QUESTION

How do the hydrogenic donor depth and the Mott density of n-type GaN follow from effective-mass theory?

I am modelling an oxygen donor in GaN with an assumed effective mass m* = 0.22 m0 and a relative permittivity εr = 10.4. I have three formulas:

E_D = Ry (m*/m0)/εr²
aB = a0 εr/(m*/m0)
nc^(1/3) aB = C, with an assumed constant C = 0.26

Here Ry is the Rydberg energy and a0 the Bohr radius of hydrogen with a fixed nucleus. Which premises lead to the first two formulas? The third one concerns many donors, so what has to be added to get it, and how close does a screening argument come to my value of C?

ANSWER

The first two formulas describe one electron bound to one donor. The third needs a further premise about how the electrons of the other donors screen that donor. I take the two parts in turn and put in the numbers at the end.

Conventions: SI units, e > 0, ε = ε0 εr, and energies measured from the conduction-band edge. The donor depth E_D is the energy needed to lift the electron from the donor ground state to the band edge.

1. PREMISES FOR A SINGLE DONOR

(a) The conduction band has one minimum, at k = 0, with energy ħ²k²/(2m*). The model uses this isotropic form for all k.

(b) Oxygen on a nitrogen site has one valence electron more than nitrogen. The model replaces it by a fixed point charge +e in a uniform dielectric, so the electron has the potential energy U(r) = −e²/(4πεr).

(c) Between band states k and k′, the matrix element of U is the plain Fourier component (1/V) ∫ U(r) exp[−i(k−k′)·r] d³r, where V is the crystal volume. Other bands are left out.

2. THE ENVELOPE EQUATION

Expand the donor state in band states with amplitudes A(k). The Schrödinger equation becomes

[ħ²k²/(2m*) − E] A(k) + Σ_k′ U(k−k′) A(k′) = 0,

where U(k−k′) is the Fourier component from premise (c). Define the envelope

F(r) = V^(−1/2) Σ_k A(k) exp(ik·r).

Multiply the equation by V^(−1/2) exp(ik·r) and sum over k. The factor k² turns into −∇², and the convolution turns into the product U(r)F(r). Hence

−(ħ²/2m*) ∇²F − e²/(4πεr) F = E F.

This is the equation of hydrogen with m0 replaced by m* and ε0 by ε.

3. GROUND STATE: DEPTH AND RADIUS

Define the length

aB = 4πεħ²/(m*e²),

so that e²/(4πε) = ħ²/(m*aB). Let r̂ be the radial unit vector and F any normalised envelope with finite kinetic energy. The following integral cannot be negative:

∫ |∇F + r̂F/aB|² d³r ≥ 0.

Expand the square. The cross term is (1/aB) ∫ r̂·∇|F|² d³r. Integrate it by parts, with vanishing surface terms and ∇·r̂ = 2/r, to get −(2/aB) ∫ |F|²/r d³r. Therefore

∫ |∇F|² d³r − (2/aB) ∫ |F|²/r d³r + 1/aB² ≥ 0.

Multiply by ħ²/(2m*). The first two terms become the expectation value of the energy, so

⟨H⟩ ≥ −ħ²/(2m*aB²).

Equality requires ∇F = −r̂F/aB, which gives F ∝ exp(−r/aB). This function is normalisable, so it is the ground state, and

E_D = ħ²/(2m*aB²).

For m* = m0 and εr = 1 the same expressions are a0 and Ry. Since aB is proportional to εr/m*, and E_D to 1/(m*aB²), it follows that

aB = a0 εr/(m*/m0),
E_D = Ry (m*/m0)/εr².

The chemical identity of the donor has dropped out. Within premises (a) to (c), every donor of charge +e has the same depth.

4. PREMISES FOR MANY DONORS

(d) At density n, the donor electrons form a degenerate gas at T = 0 with two spin states per k. A uniform positive background neutralises it.

(e) Around one singled-out donor the gas responds locally and linearly to the electrostatic potential φ (linearised Thomas–Fermi screening).

(f) The transition is placed at the density where the screened donor no longer binds an electron, with binding judged by trial envelopes of the 1s form exp(−βr/aB), β > 0.

5. SCREENING LENGTH

Filling all states up to k_F gives n = k_F³/(3π²). With chemical potential μ = ħ²k_F²/(2m*), differentiation gives

dn/dμ = m*k_F/(π²ħ²).

By premise (e) the potential φ raises the electron density by (dn/dμ)eφ. Poisson's equation away from the donor is then

∇²φ = k_s²φ, with k_s² = (e²/ε) dn/dμ.

The solution that vanishes at infinity and has the donor charge at its centre is φ = e exp(−k_s r)/(4πεr). Insert dn/dμ and use m*e²/(εħ²) = 4π/aB:

k_s² = 4k_F/(πaB) = (4/aB)(3n/π)^(1/3).

A larger density therefore means stronger screening.

6. WHERE BINDING IS LOST

Write q = k_s aB. The normalised trial envelope has |F|² = β³ exp(−2βr/aB)/(πaB³).

Its kinetic energy is β²E_D.

For the potential energy, use e²/(4πεaB) = 2E_D and the radial integral

⟨exp(−k_s r)/r⟩ = (4β³/aB³) ∫₀^∞ r exp[−(2β+q)r/aB] dr = (4β³/aB)/(2β+q)².

Together,

E(β)/E_D = β² − 8β³/(2β+q)².

This is negative exactly when (2β+q)² < 8β. Taking the positive root gives

q < √(8β) − 2β = 1 − [√(2β) − 1]².

The right-hand side has its maximum, 1, at β = 1/2. Some trial envelope therefore has negative energy if q < 1, and none does if q ≥ 1. Premise (f) puts the transition at k_s aB = 1.

The screening strength q = k_s aB at which the trial energy E(β) vanishes is plotted against β; in these scaled variables the curve is the same for every m* and εr. Below the curve the trial envelope has negative energy, above it positive energy. The curve touches the line q = 1 only at its top, at β = 1/2, so no trial envelope binds above that line.

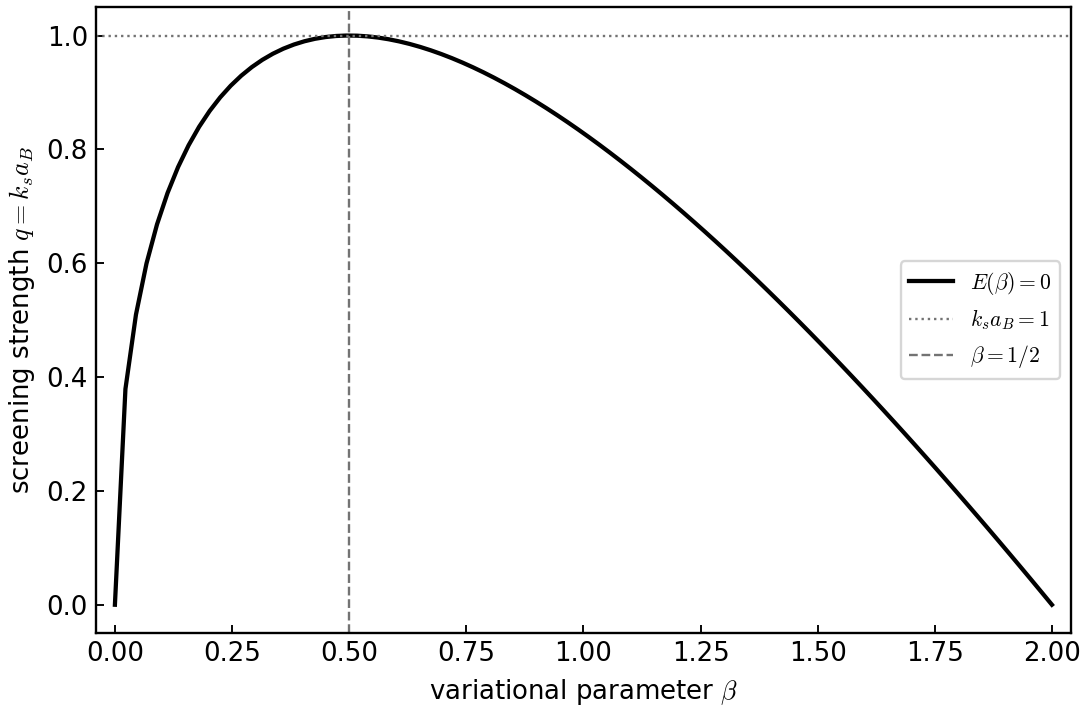

Set k_s² = 1/aB² in the screening result:

4aB (3n/π)^(1/3) = 1.

Call the solution n_s. Then

n_s^(1/3) aB = (1/4)(π/3)^(1/3) = 0.254,

or equivalently n_s = π/[3(4aB)³].

The trial calculation also fixes the direction of its own error. By the variational principle, the true ground-state energy in the screened potential is no higher than any trial energy. A bound state thus exists at every density below n_s, and the true binding threshold of the screened potential cannot lie below n_s.

7. THE CRITERION WITH YOUR CONSTANT

The screening argument gives the form n^(1/3) aB = constant, with the constant 0.254. Your C = 0.26 is slightly larger and remains an assumed parameter. With it,

nc = (C/aB)³ = [C (m*/m0)/(εr a0)]³.

The ratio of the two densities does not depend on the material parameters:

nc/n_s = 3(4C)³/π = 1.07.

The cube also fixes how errors in the inputs propagate. For small changes at fixed C,

δnc/nc = 3(δm*/m* − δεr/εr).

A small relative error in the mass enters the density three times over, whereas it enters E_D once.

8. NUMBERS FOR THE OXYGEN DONOR IN GaN

The permittivity εr = 10.4 is the compiled static value parallel to c at 300 K (Ioffe Institute). The model uses it in all directions and also in the zero-temperature screening calculation. The mass m* = 0.22 m0 is assumed, so the results below belong to the model.

Donor depth:
E_D = 13.606 eV × 0.22/10.4² = 27.7 meV

Effective Bohr radius:
aB = 0.05292 nm × 10.4/0.22 = 2.50 nm

Mott density with the assumed C = 0.26:
nc = (0.26/aB)³ = 1.12 × 10¹⁸ cm⁻³

Donor spacing at that density, defined as nc^(−1/3):
aB/C = 9.62 nm

Density from the screening argument alone:
n_s = π/[3(4aB)³] = 1.05 × 10¹⁸ cm⁻³